# Stone–von Neumann uniqueness: scales, limits and the two gauges of a Landau level

## Beside the theorem

**The premise.** Let $W(a,b)$, with $a$ a length and $b$ a momentum, be unitary operators on a nonzero Hilbert space, strongly continuous in $(a,b)$ and obeying the Weyl relation

$$W(a,b)W(a',b')=e^{i(ba'-ab')/2\hbar}\,W(a+a',b+b').$$

Stone's theorem supplies self-adjoint generators, $W=e^{i(bq-ap)/\hbar}$ with $[q,p]=i\hbar$. The Schrödinger representation acts on $L^2(\mathbb R)$ by $(W\psi)(x)=e^{ib(x-a/2)/\hbar}\psi(x-a)$.

**The missing length.** The constant $\hbar$ fixes an area in the $(a,b)$ plane but no length, so a Gaussian weight needs a freely chosen length $s$. With $z=(a/s+isb/\hbar)/\sqrt2$, define

$$P_s=\int\frac{da\,db}{2\pi\hbar}\,e^{-a^2/4s^2-s^2b^2/4\hbar^2}\,W(a,b)=\int\frac{d^2z}{\pi}\,e^{-|z|^2/2}\,W(z).$$

If $a\sqrt\hbar/s$ and $bs/\sqrt\hbar$ are renamed $a$ and $b$, both become square roots of an action and the weight reads $e^{-(a^2+b^2)/4\hbar}$. The Weyl relation is $W(z)W(z')=e^{i\,\mathrm{Im}(z\bar z')}W(z+z')$, and $W(z)^\dagger=W(-z)$ makes $P_s$ self-adjoint.

**The one integral.** In $P_sW(z)P_s$, merge the three Weyl operators into $W(w)$. Its coefficient under $\int d^2w/\pi$ is

$$\int\frac{d^2u}{\pi}\,e^{-|u|^2/2-|w-z-u|^2/2+i\,\mathrm{Im}(u\bar z+u\bar w+z\bar w)}=e^{-|z|^2/2}\,e^{-|w|^2/2},$$

by $\int d^2u\,e^{-|u|^2+\alpha u+\beta\bar u}=\pi e^{\alpha\beta}$ with $\alpha=\bar w$ and $\beta=-z$. Hence

$$P_sW(z)P_s=e^{-|z|^2/2}P_s,$$

and $z=0$ shows that $P_s$ is a projector.

**Why it is not zero.** As a function of $z$, the expectation $\langle\psi|W(z)P_sW(z)^\dagger|\psi\rangle$ is a Fourier transform of the continuous, integrable function $e^{-|u|^2/2}\langle\psi|W(u)|\psi\rangle$. If $P_s=0$, that function vanishes, and its value at $u=0$ gives $\psi=0$ for every $\psi$, a contradiction.

**Why the rank counts copies.** For an orthonormal basis $v_j$ of the range of $P_s$,

$$\langle W(z)v_j|W(z')v_k\rangle=\delta_{jk}\,e^{-|z-z'|^2/2-i\,\mathrm{Im}(z\bar z')}.$$

Each $v_j$ thus generates an invariant subspace whose inner products do not depend on the representation. These subspaces are mutually orthogonal. Their common orthogonal complement is invariant and is annihilated by $P_s$, so it is zero by the preceding comment. In the Schrödinger representation, integration over $b$ shows that $P_s$ projects on the single function $\phi_s=(\pi s^2)^{-1/4}e^{-x^2/2s^2}$.

Every representation satisfying the premise is therefore a direct sum of $\operatorname{rank}P_s$ Schrödinger copies. The range of $P_s$ is the kernel of $c=(q/s+isp/\hbar)/\sqrt2$. For a finite number $n$ of pairs the prefactor is $(2\pi\hbar)^{-n}$ and the integrals factorise.

## Beside the Gaussian

**Changing its shape.** For two lengths put $\rho=\ln(s'/s)$. In each copy $|\langle\phi_s|\phi_{s'}\rangle|^2=2ss'/(s^2+s'^2)$, so

$$P_sP_{s'}P_s=\operatorname{sech}\rho\;P_s.$$

The factor is $1-\rho^2/2+\dots$ for small $|\rho|$ and $2e^{-|\rho|}(1-e^{-2|\rho|}+\dots)$ for large $|\rho|$. It equals $1/2$ at $e^{|\rho|}=2+\sqrt3$. The range of the projector moves with $s$, while its rank stays fixed.

**Letting the number of pairs grow.** For $n$ pairs the factor is $\operatorname{sech}^n\rho$, which falls to $1/2$ at

$$n_{1/2}=\frac{\ln2}{\ln\cosh\rho}=\ln2\left(\frac{2}{\rho^2}+\frac13+\dots\right).$$

For $s'/s$ = 1.01 this gives $n_{1/2}$ = 1.40 × 10⁴. The limits $\rho\to0$ and $n\to\infty$ do not commute.

For infinitely many pairs, take the space spanned by vectors that differ from $\phi_s\otimes\phi_s\otimes\cdots$ in finitely many factors. The average $n^{-1}\sum_{j\le n}W_j(0,b)$ has norm at most one. In the product vector it has mean $\kappa=e^{-s^2b^2/4\hbar^2}$ and variance $(1-\kappa^2)/n$, and finitely many altered factors contribute $O(1/n)$. The average therefore converges strongly to $\kappa$ times the identity. A unitary equivalence preserves this limit, so different $s$ now give inequivalent representations.

**Changing its area.** Return to one pair and define, for $\lambda>0$,

$$G_\lambda=\int\frac{d^2z}{\pi}\,e^{-\lambda|z|^2/2}\,W(z).$$

The angular integral removes the off-diagonal elements between eigenstates $|k\rangle$ of $c^\dagger c$. The diagonal elements of $W$ are $e^{-|z|^2/2}L_k(|z|^2)$, with $L_k$ the Laguerre polynomial, so the eigenvalues are

$$\gamma_k=\int_0^\infty e^{-(1+\lambda)u/2}L_k(u)\,du=\frac{2}{\lambda+1}\left(\frac{\lambda-1}{\lambda+1}\right)^k.$$

A projector requires $\gamma_0=1$, which forces $\lambda=1$: the shape of the Gaussian is free, but its area is fixed. At fixed $k$ the two limits are as follows.

- For small $\lambda$, $\gamma_k=2(-1)^k[1-(2k+1)\lambda+\dots]$, and $G_\lambda$ tends to twice the parity operator.
- For large $\lambda$, $\gamma_k=(2/\lambda)[1-(2k+1)/\lambda+\dots]$.

**Reading the area as a temperature.** For $\lambda>1$ write $\lambda=\coth(\theta/2)$. Then $\gamma_k=(1-e^{-\theta})e^{-k\theta}$. In each copy this is the canonical state of an oscillator with ground state $\phi_s$ and frequency $\omega$, where $\theta=\hbar\omega/k_BT$. Low temperature gives $\lambda=1+2e^{-\theta}+\dots$, so $P_s$ is the zero-temperature limit. High temperature gives $\lambda=2/\theta+\theta/6+\dots$. The weight outside the range of $P_s$ is $e^{-\theta}$, which equals $1/2$ at $\theta=\ln2$, or $\lambda=3$.

## Beside the inversion layer

**The model.** Assume independent electrons of charge $-e$ and isotropic in-plane mass $m$ on an infinite plane, in a uniform perpendicular field $B>0$. They have $g$ degenerate spin and valley states, with all splittings set to zero. Motion in depth separates from motion in the plane. The in-plane problem has one length and one energy,

$$\ell=\sqrt{\hbar/eB},\qquad \hbar\omega=\hbar eB/m.$$

**Two pairs in one plane.** The kinetic momentum $\boldsymbol\Pi=\mathbf p+e\mathbf A$ obeys $[\Pi_x,\Pi_y]=-i\hbar eB$. The guiding-centre coordinates $X=x-\Pi_y/eB$ and $Y=y+\Pi_x/eB$ commute with $\boldsymbol\Pi$ and obey $[X,Y]=i\ell^2$. This gives two independent canonical pairs,

$$(q_1,p_1)=(\Pi_y/eB,\ \Pi_x),\qquad(q_2,p_2)=(X,\ eBY).$$

In the Landau gauge $\mathbf A_L=(0,Bx)$ and the symmetric gauge $\mathbf A_S=\tfrac B2(-y,x)$, all four operators are real linear combinations of positions and momenta. Their exponentials are shifts times phases and satisfy the premise of the theorem. The Hamiltonian is $p_1^2/2m+m\omega^2q_1^2/2$. With $s=\ell$, the projector $P_{\rm cyc}$ of the first pair is therefore the projector on the lowest Landau level.

**The gauge transformation as a consequence.** On $L^2(\mathbb R^2)$, the range of the projector for both pairs solves $(\Pi_y+i\Pi_x)\Omega=0$ and $(X+iY)\Omega=0$. These equations fix both derivatives of $\ln\Omega$, so the rank is one in each gauge:

$$\Omega_S=\frac{e^{-(x^2+y^2)/4\ell^2}}{\sqrt{2\pi}\,\ell},\qquad\Omega_L=e^{-ixy/2\ell^2}\,\Omega_S.$$

The theorem gives a unitary $U$ carrying the symmetric-gauge pairs into the Landau-gauge pairs. It maps $\Omega_S$ to a multiple of $\Omega_L$, and this determines it up to a constant phase. Since $x=q_1+q_2$ and $y=(p_2-p_1)/eB$ in both gauges, $U$ commutes with position and is a multiplication operator:

$$U=e^{-ixy/2\ell^2}.$$

The theorem also relates the pairs at two different fields $B$ and $B'$. That unitary sends $y$ to $(B'/B)y$, so it is not a gauge transformation.

**Gauge and basis are separate choices.** In the Landau gauge $p_y=-eBq_2$. In the symmetric gauge $xp_y-yp_x=\hbar(c_1^\dagger c_1-c_2^\dagger c_2)$. Labelling a level by $p_y$ or by angular momentum thus selects the position basis or the number basis of the second pair. Through $U$, either basis is available in either gauge.

**How far $U$ is from the identity.** Take the real packet $\psi_\sigma\propto e^{-(x^2+y^2)/4\sigma^2}$. Averaging $U$ over $x$ leaves $e^{-\sigma^2y^2/8\ell^4}$, and averaging over $y$ gives

$$F=|\langle\psi_\sigma|U|\psi_\sigma\rangle|^2=\frac{1}{1+\sigma^4/4\ell^4}=\frac1{1+(B/B_\sigma)^2},\qquad B_\sigma=\frac{2\hbar}{e\sigma^2}.$$

At weak field $F=1-(B/B_\sigma)^2+\dots$, and at strong field $F=(B_\sigma/B)^2[1-(B_\sigma/B)^2+\dots]$. The crossover $F=1/2$ lies at $\sigma=\sqrt2\,\ell$. As $B\to0$, $U$ tends strongly to the identity by dominated convergence. Yet $\|U-1\|=2$ at every $B>0$, because the phase factor takes the value $-1$.

**An infinite rank with a finite density.** For the first pair alone, the second pair supplies infinitely many copies. Here $W(a,b)=e^{-i\mathbf d\cdot\boldsymbol\Pi/\hbar}$ shifts a wave function by $\mathbf d=(a,-b/eB)$. Changing variables to $\mathbf d$ turns the defining integral into the kernel

$$P_{\rm cyc}(\mathbf r,\mathbf r')=\frac{1}{2\pi\ell^2}\exp\left[-\frac{|\mathbf r-\mathbf r'|^2}{4\ell^2}-\frac{ie}{\hbar}\int_{\mathbf r'}^{\mathbf r}\mathbf A\cdot d\mathbf l\right],$$

with a straight integration path. Its diagonal gives $1/2\pi\ell^2$ copies per unit area in either gauge. At sheet density $N_s$ the filling is $\nu=2\pi\ell^2N_s$, and one level with its $g$ internal states can hold all the electrons when $\nu\le g$.

For integrable $\psi$ the kernel gives $\|P_{\rm cyc}\psi\|^2\le(\int|\psi|\,d^2r)^2/2\pi\ell^2$. Such $\psi$ are dense, so $P_{\rm cyc}$ tends strongly to zero as $B\to0$. At $B=0$ the components of $\boldsymbol\Pi$ commute and no longer form a canonical pair.

**When a finite area has a rank.** Let $\chi$ be the indicator function of a square of side $L$ in the infinite plane, and put $M=\chi P_{\rm cyc}\chi$ and $t=L/\ell$. The eigenvalues of $M$ lie between zero and one, and $\operatorname{Tr}M=t^2/2\pi$. The ratio $Q=\operatorname{Tr}M^2/\operatorname{Tr}M$ would equal one for a projector. The squared modulus of the kernel factorises in $x$ and $y$, giving

$$\sqrt Q=\sqrt{\frac2\pi}\int_0^t\left(1-\frac ut\right)e^{-u^2/2}\,du=\operatorname{erf}\frac{t}{\sqrt2}-\sqrt{\frac2\pi}\,\frac{1-e^{-t^2/2}}{t}.$$

For small $t$, $Q=(t^2/2\pi)(1-t^2/6+\dots)$. For large $t$,

$$Q=1-\frac{2\sqrt{2/\pi}}{t}+\frac{2}{\pi t^2},$$

up to terms that decay faster than any power. The leading correction scales as perimeter over area. The integral increases with $t$, so $Q=1/2$ has a single root, $t_*$ = 2.72.

**The depth is not a third pair.** The Weyl relation implies $W(a,0)^\dagger qW(a,0)=q+a$, so the spectrum of $q$ is the whole real line. A depth $\zeta\ge0$ behind a hard wall cannot be such a $q$. The subband index joins spin and valley in the multiplicity, and within one subband the projector for both pairs has rank $g$.

Assume a mass $m_z$ in depth and a uniform confining field $\mathcal E=eN_s/\varepsilon\varepsilon_0$. The potential $e\mathcal E\zeta$ has Airy eigenfunctions, and the first subband spacing is

$$\Delta=(\xi_2-\xi_1)\left(\frac{\hbar^2e^2\mathcal E^2}{2m_z}\right)^{1/3}\propto N_s^{2/3},$$

where $\xi_1$ = 2.34 and $\xi_2$ = 4.09 are the first two roots of $\mathrm{Ai}(-\xi)=0$. For $\nu\le g$ the ground state has every electron in the lowest Landau level of the lowest subband, and its lowest orbital excitation is a cyclotron step for $\hbar\omega<\Delta$ and a subband step for $\hbar\omega>\Delta$.

## Beside the numbers

For a model Si inversion layer assume $m$ = 0.2 $m_e$, $m_z$ = 0.9 $m_e$ and $g$ = 4, with $m_e$ the free-electron mass. Results containing these parameters are the model's. The static dielectric constant $\varepsilon$ = 11.7 is a compiled room-temperature value (Ioffe Institute), which the model takes as independent of temperature.

The given conditions are $N_s$ = 10¹² cm⁻², $T$ = 10 K, $\sigma$ = 20 nm and $L$ = 100 nm. They yield $\mathcal E$ = 155 kV/cm and $\Delta$ = 37.9 meV. The thermal weight $e^{-\theta}$ below refers to the cyclotron pair of a single electron in the canonical ensemble.

| Quantity | 0.1 T | 1 T | 10 T |
|---|---|---|---|
| $\ell$ (nm) | 81.1 | 25.7 | 8.11 |
| $\hbar\omega$ (meV) | 0.0579 | 0.579 | 5.79 |
| Copies in the square, $\operatorname{Tr}M$ | 0.242 | 2.42 | 24.2 |
| Projector ratio $Q$ | 0.192 | 0.633 | 0.875 |
| Thermal weight $e^{-\theta}$ | 0.935 | 0.511 | 0.00121 |
| Gauge overlap $F$ | 0.999 | 0.915 | 0.0977 |
| Filling $\nu$ | 414 | 41.4 | 4.14 |

Each crossover defines a field:

| Condition | Field | Value (T) |
|---|---|---|
| $Q=1/2$ | $B_L=\hbar t_*^2/eL^2$ | 0.486 |
| $e^{-\theta}=1/2$ | $B_T=mk_BT\ln2/\hbar e$ | 1.03 |
| $F=1/2$ | $B_\sigma=2\hbar/e\sigma^2$ | 3.29 |
| $\nu=g$ | $B_\nu=2\pi\hbar N_s/ge$ | 10.3 |
| $\hbar\omega=\Delta$ | $B_\Delta=m\Delta/\hbar e$ | 65.4 |

The fields $B_L$ and $B_\sigma$ contain no material parameter and scale as inverse areas. The others scale as $B_T\propto mT$, $B_\nu\propto N_s/g$ and $B_\Delta\propto m\,m_z^{-1/3}(N_s/\varepsilon)^{2/3}$. For these inputs $B_L<B_T<B_\sigma<B_\nu<B_\Delta$. Between $B_\nu$ and $B_\Delta$, the range of $P_{\rm cyc}$ in the lowest subband can hold every electron while the lowest orbital excitation is still a cyclotron step. The premises of the theorem hold at every $B>0$, so the same formula for $U$ connects the two gauges on both sides of each crossover.

The first three crossover fields are where $Q$, $e^{-\theta}$ and $F$ pass through $1/2$, as their curves against $B$ show for $L$ = 100 nm, $T$ = 10 K, $m$ = 0.2 $m_e$ and $\sigma$ = 20 nm. With rising field, $Q$ climbs through $1/2$ at $B_L$ = 0.486 T, the thermal weight falls through it at $B_T$ = 1.03 T, and the gauge overlap follows at $B_\sigma$ = 3.29 T. At strong field the thermal weight vanishes exponentially and $F$ as $B^{-2}$, while $Q$ approaches one slowly, because its perimeter correction falls only as $B^{-1/2}$.

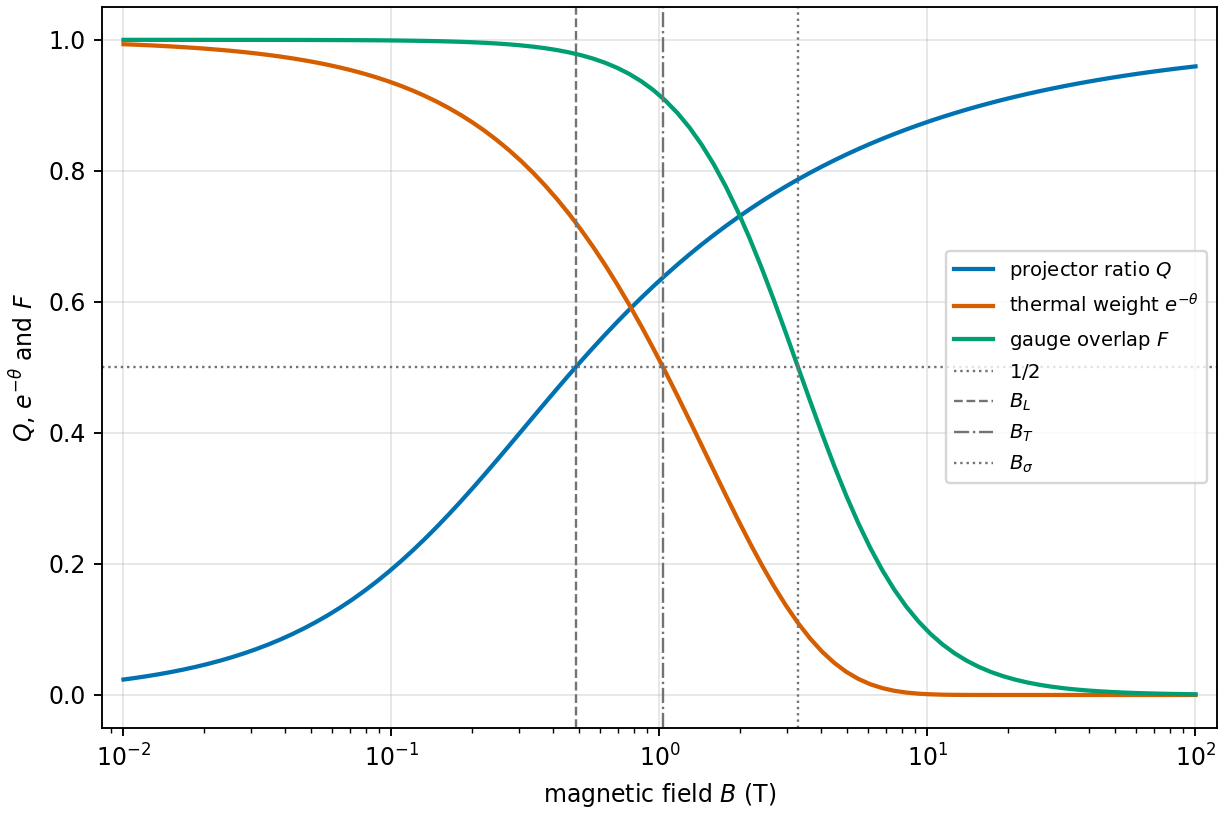

